# The Fulde–Ferrell–Larkin–Ovchinnikov instability field by two routes

## Model and conventions

I want the largest Zeeman energy $h$ at which the normal state at $T=0$ is unstable against singlet pairing of infinitesimal amplitude, with the pair wave vector $\mathbf Q$ left free. I take one clean, isotropic band in three, two or one dimension, with Fermi velocity $v_F$ and density of states $N_0$ per spin. The field couples to the spins alone. An electron with spin $\sigma=\pm1$ has energy $\xi_{\mathbf k}+\sigma h$ relative to the chemical potential, where $h=g\mu_BB/2>0$. I set $k_B=1$ and work per unit volume at fixed chemical potential.

An attraction of constant strength $V>0$ acts on the pairs $(\mathbf k+\mathbf Q/2,\uparrow)$, $(-\mathbf k+\mathbf Q/2,\downarrow)$ with $|\xi_{\mathbf k}|<\omega_c$. I assume that $T$, $h$, $\hbar v_FQ$ and the gap are small against $\omega_c$, and that $\omega_c$ is small against the Fermi energy. I therefore hold $N_0$ constant and linearise the band. The two members of a pair then have energies $\xi+\delta$ and $\xi-\delta$, with

$$\delta=h+au,\qquad a=\frac{\hbar v_FQ}{2},\qquad x=\frac ah=\frac{\hbar v_FQ}{2h}.\tag{1}$$

Here $u$ is the cosine of the angle between $\mathbf k$ and $\mathbf Q$. In the Fermi-surface average $\langle\dots\rangle$, $u$ is uniform on $[-1,1]$ in 3D, $u=\cos\theta$ with uniform $\theta$ in 2D, and $u=\pm1$ in 1D. I trade the coupling for the energy

$$\Delta_0=2\omega_c\,e^{-1/N_0V},\tag{2}$$

which route B identifies as the gap at zero field and temperature.

## Route A: the pair susceptibility of the normal state

The ladder of repeated pair scatterings sums to $V/(1-V\chi)$, where $\chi$ is the static pair susceptibility of free electrons. By the Thouless criterion the normal state is unstable when

$$A=\frac{1/V-\chi}{N_0}$$

is negative. With Matsubara frequencies $\omega_n=(2n+1)\pi T$, the product of the propagators $(i\omega_n-\xi-\delta)^{-1}$ and $(-i\omega_n-\xi+\delta)^{-1}$ gives

$$\chi=N_0T\sum_n\int d\xi\,\left\langle\frac1{\xi^2+(\omega_n+i\delta)^2}\right\rangle .$$

For $\delta=0$ I do the frequency sum first:

$$\chi_0=N_0\int_0^{\omega_c}\frac{\tanh(\xi/2T)}{\xi}\,d\xi=N_0\ln\frac{2e^\gamma\omega_c}{\pi T},$$

with $\gamma$ Euler's constant. The zero-field transition is thus at $T_c=e^\gamma\Delta_0/\pi$, and $(1/V-\chi_0)/N_0=\ln(T/T_c)$.

The difference $\chi-\chi_0$ converges without the cutoff, so there I integrate over all $\xi$ first. A positive frequency gives $\pi/(\omega_n+i\delta)$ and its negative partner gives the complex conjugate. Hence

$$\frac{\chi-\chi_0}{N_0}=2\pi T\,\mathrm{Re}\sum_{n\ge0}\left\langle\frac1{\omega_n+i\delta}-\frac1{\omega_n}\right\rangle .$$

This is the series for a difference of digamma functions $\psi$, so

$$A=\ln\frac T{T_c}+\mathrm{Re}\left\langle\psi\!\left(\frac12+\frac{i\delta}{2\pi T}\right)\right\rangle-\psi\!\left(\frac12\right).\tag{3}$$

The remainder $\mathrm{Re}\,\psi(\tfrac12+iy)-\ln|y|$ is logarithmic at $y=0$ and falls as $y^{-2}$. Its average therefore vanishes as $T\to0$ in 2D and 3D, and in 1D for $x\ne1$. With $\psi(\tfrac12)=-\gamma-2\ln2$ the temperature cancels and leaves

$$A=\ln\frac{2h}{\Delta_0}+G(x),\qquad G(x)=\langle\ln|1+xu|\rangle .\tag{4}$$

At fixed $x$, $A$ increases with $h$ and changes sign at $h=\tfrac12\Delta_0e^{-G(x)}$. The instability field is set by the minimum of $G$. For uniform pairing $G(0)=0$, and the threshold is $\Delta_0/2$.

### Three dimensions

I substitute $s=1+xu$ and integrate $\ln|s|$ from $1-x$ to $1+x$. The condition $A=0$ becomes

$$\ln\frac{2h}{\Delta_0}=1-\frac{(1+x)\ln(1+x)-(1-x)\ln|1-x|}{2x}.\tag{5}$$

With $L(x)=\tfrac12\ln|(1+x)/(1-x)|$ I can write

$$G=\tfrac12\ln|1-x^2|+\frac Lx-1,\qquad G'=\frac{x-L}{x^2}.$$

For $0<x<1$, $L=\operatorname{artanh}x>x$, so $G$ falls. For $x>1$, $L=\operatorname{arcoth}x$ decreases from infinity to zero, so $G'$ changes sign once. The global minimum is therefore at the root $x_*$ of $x=L$. There the last two terms of $G$ cancel, and

$$x_*=\coth x_*,\qquad h_{3D}=\frac{\Delta_0}{2\sqrt{x_*^2-1}}.\tag{6}$$

Numerically, $x_*$ = 1.200 and $h_{3D}/\Delta_0$ = 0.754.

### Two dimensions

I write $\ln|\delta|=\mathrm{Re}\ln(z+ia\cos\theta)$, with $z\to ih$ from the half-plane $\mathrm{Re}\,z>0$. The $z$-derivative of the averaged logarithm is $\langle(z+ia\cos\theta)^{-1}\rangle=(z^2+a^2)^{-1/2}$. Integrating, and matching to $\ln z$ at large $z$, I get

$$\langle\ln(z+ia\cos\theta)\rangle=\ln\frac{z+\sqrt{z^2+a^2}}2 .$$

At $z=ih$ the root is imaginary for $a<h$ and real for $a>h$, so

$$G=\ln\frac{1+\sqrt{1-x^2}}2\quad(x\le1),\qquad G=\ln\frac x2\quad(x\ge1).$$

The first branch falls and the second rises. The minimum is the cusp $G(1)=-\ln2$, which gives

$$x=1,\qquad h_{2D}=\Delta_0.\tag{7}$$

### One dimension

Here $G=\tfrac12\ln|1-x^2|$, so the threshold $h=\Delta_0/(2\sqrt{|1-x^2|})$ grows without bound as $x\to1$. At $x=1$ I return to (3), with $\delta=0$ at one Fermi point and $\delta=2h$ at the other:

$$A=\ln\frac T{T_c}+\frac12\left[\mathrm{Re}\,\psi\!\left(\frac12+\frac{ih}{\pi T}\right)-\psi\!\left(\frac12\right)\right]\simeq\frac12\ln\frac{4hT}{\Delta_0T_c}\qquad(h\gg T).$$

The threshold at this wave vector is

$$h\simeq\frac{\Delta_0T_c}{4T}.\tag{8}$$

Optimising $Q$ cannot lower it, so the 1D instability field diverges as $T\to0$.

## Route B: the ground-state energy at finite amplitude

I now work at $T=0$ from the start and diagonalise the mean-field Hamiltonian for the pair potential $\Delta e^{i\mathbf Q\cdot\mathbf r}$, with $\Delta\ge0$. It splits into independent blocks, one for each pair:

$$H_{\mathbf k}=(\xi+\delta)\,n_\uparrow+(\xi-\delta)\,n_\downarrow-\Delta\,(c_\uparrow^\dagger c_\downarrow^\dagger+c_\downarrow c_\uparrow).$$

The empty and doubly occupied states, with energies $0$ and $2\xi$, mix to give $\xi\pm E$, where $E=\sqrt{\xi^2+\Delta^2}$. The singly occupied states keep their energies $\xi\pm\delta$. The lowest level is thus $\xi-\max(E,|\delta|)$. Wherever $|\delta|>E$, a single electron occupies the block and prevents pairing in it.

Adding the mean-field constant $\Delta^2/V$ and subtracting the normal state, I have

$$\Omega(\Delta)-\Omega(0)=\frac{\Delta^2}V-N_0\left\langle\int_{-\omega_c}^{\omega_c}d\xi\,\big[\max(E,|\delta|)-\max(|\xi|,|\delta|)\big]\right\rangle\equiv N_0\langle w(\delta)\rangle .$$

Let $\Phi$ be the expectation value of $\sum_{\mathbf k}c_\downarrow c_\uparrow$ in this state. In the thermodynamic limit its energy under the original pair attraction is $\Omega-(\Delta-V\Phi)^2/V\le\Omega$. A negative $\langle w\rangle$ therefore exhibits a state below the normal one.

Three integrals make up $w$:

- The integral of $E-|\xi|$ over the shell is $\Delta^2[\ln(2\omega_c/\Delta)+\tfrac12]$.
- The integral of $|\delta|-|\xi|$ over $|\xi|<|\delta|$ is $\delta^2$.
- For $|\delta|>\Delta$, the integral of $|\delta|-E$ over the blocked interval $|\xi|<\sqrt{\delta^2-\Delta^2}$ is $|\delta|\sqrt{\delta^2-\Delta^2}-\Delta^2\operatorname{arcosh}(|\delta|/\Delta)$.

Equation (2) removes the cutoff. With $\Theta$ the unit step,

$$w=\Delta^2\left(\ln\frac\Delta{\Delta_0}-\frac12\right)+\delta^2+\Theta(|\delta|-\Delta)\left[\Delta^2\operatorname{arcosh}\frac{|\delta|}\Delta-|\delta|\sqrt{\delta^2-\Delta^2}\right].\tag{9}$$

Its slope is

$$\frac{\partial w}{\partial\Delta^2}=\ln\frac\Delta{\Delta_0}\quad(|\delta|<\Delta),\qquad\frac{\partial w}{\partial\Delta^2}=\ln\frac{|\delta|+\sqrt{\delta^2-\Delta^2}}{\Delta_0}\quad(|\delta|>\Delta).\tag{10}$$

For $Q=0$ and $h<\Delta_0$ there is a minimum at $\Delta=\Delta_0$, which identifies the gap. Its value is $w=h^2-\Delta_0^2/2$. The uniform paired state thus crosses the normal state at the Chandrasekhar–Clogston field $h_P=\Delta_0/\sqrt2$.

### Three dimensions

I average before expanding in $\Delta$. The primitive $W(\delta)=\int_0^\delta w\,d\delta'$ is odd, and for $\delta>\Delta$ it is

$$W=\Delta^2\delta\left(\ln\frac\Delta{\Delta_0}-\frac12+\operatorname{arcosh}\frac\delta\Delta\right)-\Delta^2\sqrt{\delta^2-\Delta^2}+\frac{\delta^3-(\delta^2-\Delta^2)^{3/2}}3 .$$

For $\Delta\ll|\delta|$ the terms in $\ln\Delta$ cancel:

$$W=\Delta^2\delta\left(\ln\frac{2|\delta|}{\Delta_0}-1\right)+\frac{\Delta^4}{8\delta}+\dots$$

Since $\delta$ is uniform between $h-a$ and $h+a$, I find for $a\ne h$

$$\langle w\rangle=\frac{W(a+h)+W(a-h)}{2a}=\frac{P}{2a}\,\Delta^2+\frac{\Delta^4}{8(a^2-h^2)}+\dots,\tag{11}$$

$$P=(a+h)\ln\frac{2(a+h)}{\Delta_0}+(a-h)\ln\frac{2|a-h|}{\Delta_0}-2a .$$

Setting $P=0$ with $a=xh$ reproduces (5). To find the largest field, I fix $h>\Delta_0/2$ and ask whether $P$ is negative for some $a>0$. It starts from $P=0$ at $a=0$, and

$$\frac{\partial P}{\partial a}=\ln\frac{4|a^2-h^2|}{\Delta_0^2}.$$

So $P$ rises, falls, and rises again, with its interior minimum at $a^2-h^2=\Delta_0^2/4$. I parametrise this hyperbola by $a=\tfrac12\Delta_0\cosh\eta$ and $h=\tfrac12\Delta_0\sinh\eta$. Then $a\pm h=\tfrac12\Delta_0e^{\pm\eta}$, and

$$P_{\min}=\Delta_0(\eta\sinh\eta-\cosh\eta).$$

This increases with $\eta$ and vanishes at $\eta=\coth\eta$. On the hyperbola $x=a/h=\coth\eta$, so the threshold has $\eta=x=x_*$ and

$$h_{3D}=\tfrac12\Delta_0\sinh x_*,\qquad\hbar v_FQ=\Delta_0\cosh x_* .$$

This equals (6), because $\coth^2x_*-1=1/\sinh^2x_*$.

At the threshold the quartic coefficient in (11) is $1/(2\Delta_0^2)$, which is positive. At $x=x_*$ the quadratic coefficient is $\ln(h/h_{3D})$. The plane-wave amplitude therefore grows continuously below the threshold, as $\Delta^2\simeq\Delta_0^2(1-h/h_{3D})$.

### Two dimensions

By (9), $w/\Delta^2-\ln(2|\delta|/\Delta_0)$ is a function of $|\delta|/\Delta$ that is logarithmic at zero and falls as $-\Delta^2/8\delta^2$. Its average vanishes as $\Delta\to0$, so the coefficient of $\Delta^2$ is $\langle\ln(2|\delta|/\Delta_0)\rangle$. I evaluate it by factorising $\delta$.

For $a\le h$ I set $r=h+\sqrt{h^2-a^2}$, and for $a\ge h$ I set $h=a\cos\theta_0$. In these two cases

$$2\delta=r\left|1+\frac ar e^{i\theta}\right|^2,\qquad 2|\delta|=a\left|1+e^{i(\theta+\theta_0)}\right|\left|1+e^{i(\theta-\theta_0)}\right| .$$

By Jensen's formula, $\ln|1+\rho e^{i\theta}|$ averages to zero for $|\rho|\le1$. The coefficient is therefore $\ln(r/\Delta_0)$ in the first case and $\ln(a/\Delta_0)$ in the second. In their respective ranges $r\ge h$ and $a\ge h$, with equality at $a=h$. The smallest coefficient is $\ln(h/\Delta_0)$, which gives (7) again.

### One dimension

At $a=h$ the energy is $\langle w\rangle=\tfrac12[w(0)+w(2h)]$. For $\Delta<2h$, (10) gives

$$\frac{\partial\langle w\rangle}{\partial\Delta^2}=\frac12\ln\frac{\Delta\left(2h+\sqrt{4h^2-\Delta^2}\right)}{\Delta_0^2}.$$

This tends to $-\infty$ as $\Delta\to0$, so the normal state is unstable at every $h$ in the model. The minimum satisfies

$$h=\frac{\Delta_0^4+\Delta^4}{4\Delta_0^2\Delta},\qquad\text{so that}\qquad\Delta\simeq\frac{\Delta_0^2}{4h}\quad(h\gg\Delta_0).$$

Dividing this amplitude by the transition temperature $T\simeq\Delta_0T_c/4h$ from (8) gives $\Delta_0/T_c$, the same ratio as at zero field.

## Results, and a layer in a parallel field

| Dimension | $x$ | $h/\Delta_0$ | $\hbar v_FQ/\Delta_0$ | $h/h_P$ |
|---|---|---|---|---|
| 3 | 1.200 | 0.754 | 1.81 | 1.07 |
| 2 | 1 | 1 | 2 | 1.41 |
| 1 | 1 | unbounded | $2h/\Delta_0$ | unbounded |

In each dimension the instability field exceeds $h_P$. Between the two fields a modulated state lies below both the normal state and the uniform paired state.

The plot below shows the $T=0$ threshold $h=\tfrac12\Delta_0e^{-G(x)}$ from (4) against $x$; the normal state is unstable below each curve. All three curves start from $\Delta_0/2$ for uniform pairing and rise above $h_P$ in a window of $x$. The 3D curve has a smooth maximum of 0.754$\,\Delta_0$ at $x_*$ = 1.200, the 2D curve has a cusp of height $\Delta_0$ at $x=1$, and the 1D curve, which I clip at $3\Delta_0/2$, diverges at $x=1$.

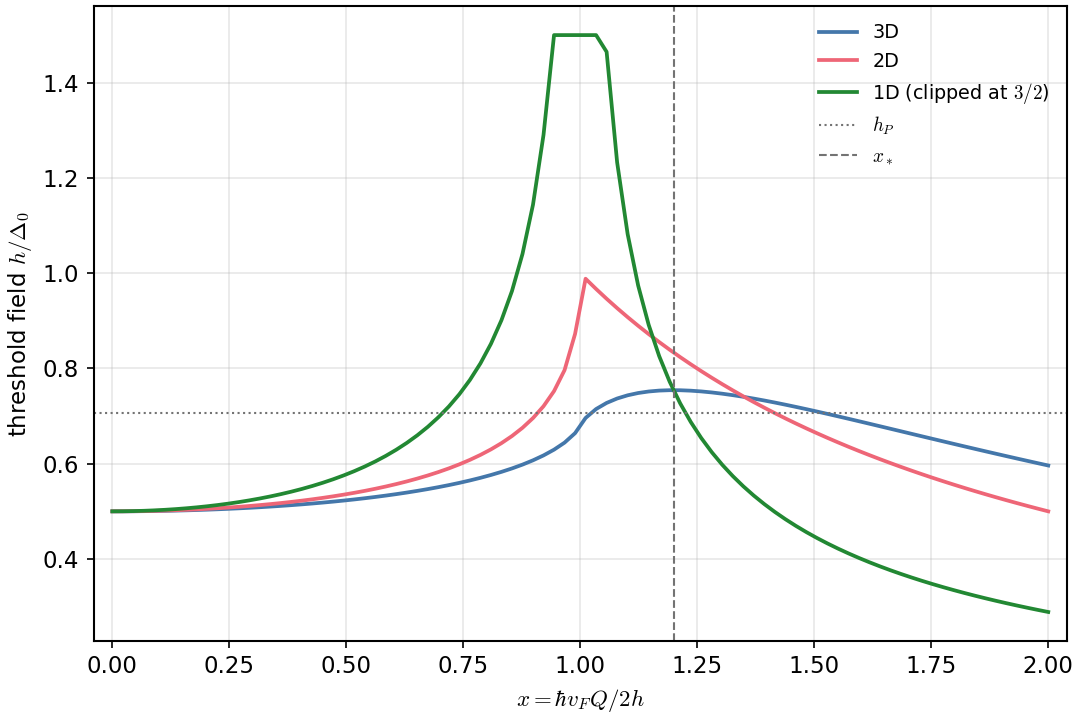

As an example I take a model two-dimensional channel of zero thickness in the plane $z=0$, with the field along $y$. The vector potential $Bz\,\hat{\mathbf x}$ vanishes on the channel, so the field has no orbital coupling. I assume $\Delta_0$ = 1 meV, $v_F$ = 200 km/s and $g$ = 2, which gives $T_c$ = 6.58 K.

The uniform state of this model crosses the normal state at 12.2 T. The instability field is $B=2\Delta_0/g\mu_B$ = 17.3 T. At that field the pair potential has the period $2\pi/Q=\pi\hbar v_F/\Delta_0$ = 414 nm.

## What each route assumes

**Both routes** use a clean isotropic band, a constant singlet attraction at weak coupling, and Zeeman coupling with no orbital or spin–orbit term. The pair attraction is the sole interaction, so $h$ is the bare Zeeman energy. Both treat pairing at mean-field level. Both take $h\ll\omega_c$.

**Route A** assumes that the instability is a static pole of the ladder sum. It uses normal-state propagators, works at $T>0$ and takes $T\to0$ last. It needs no trial form for the ordered state, because translation invariance makes the linear problem diagonal in $\mathbf Q$. By isotropy, every superposition of plane waves with the optimal $|\mathbf Q|$ has the same threshold. This includes the Fulde–Ferrell form $e^{i\mathbf Q\cdot\mathbf r}$ and the Larkin–Ovchinnikov form $\cos(\mathbf Q\cdot\mathbf r)$.

**Route B** assumes a single plane wave, which is what splits the Hamiltonian into independent blocks. It sets $T=0$ first, keeps $\Delta$ finite, and takes $\Delta\to0$ last. Its continuous onset in 3D is a statement within the plane-wave family. Because its energy is a variational upper bound, the threshold is a lower bound on the field up to which some paired state lies below the normal state.

The logarithm at $\delta=0$ is cut off by $T$ in route A and by $\Delta$ in route B. The agreement of the two routes shows that the limits $T\to0$ and $\Delta\to0$ commute for the instability field.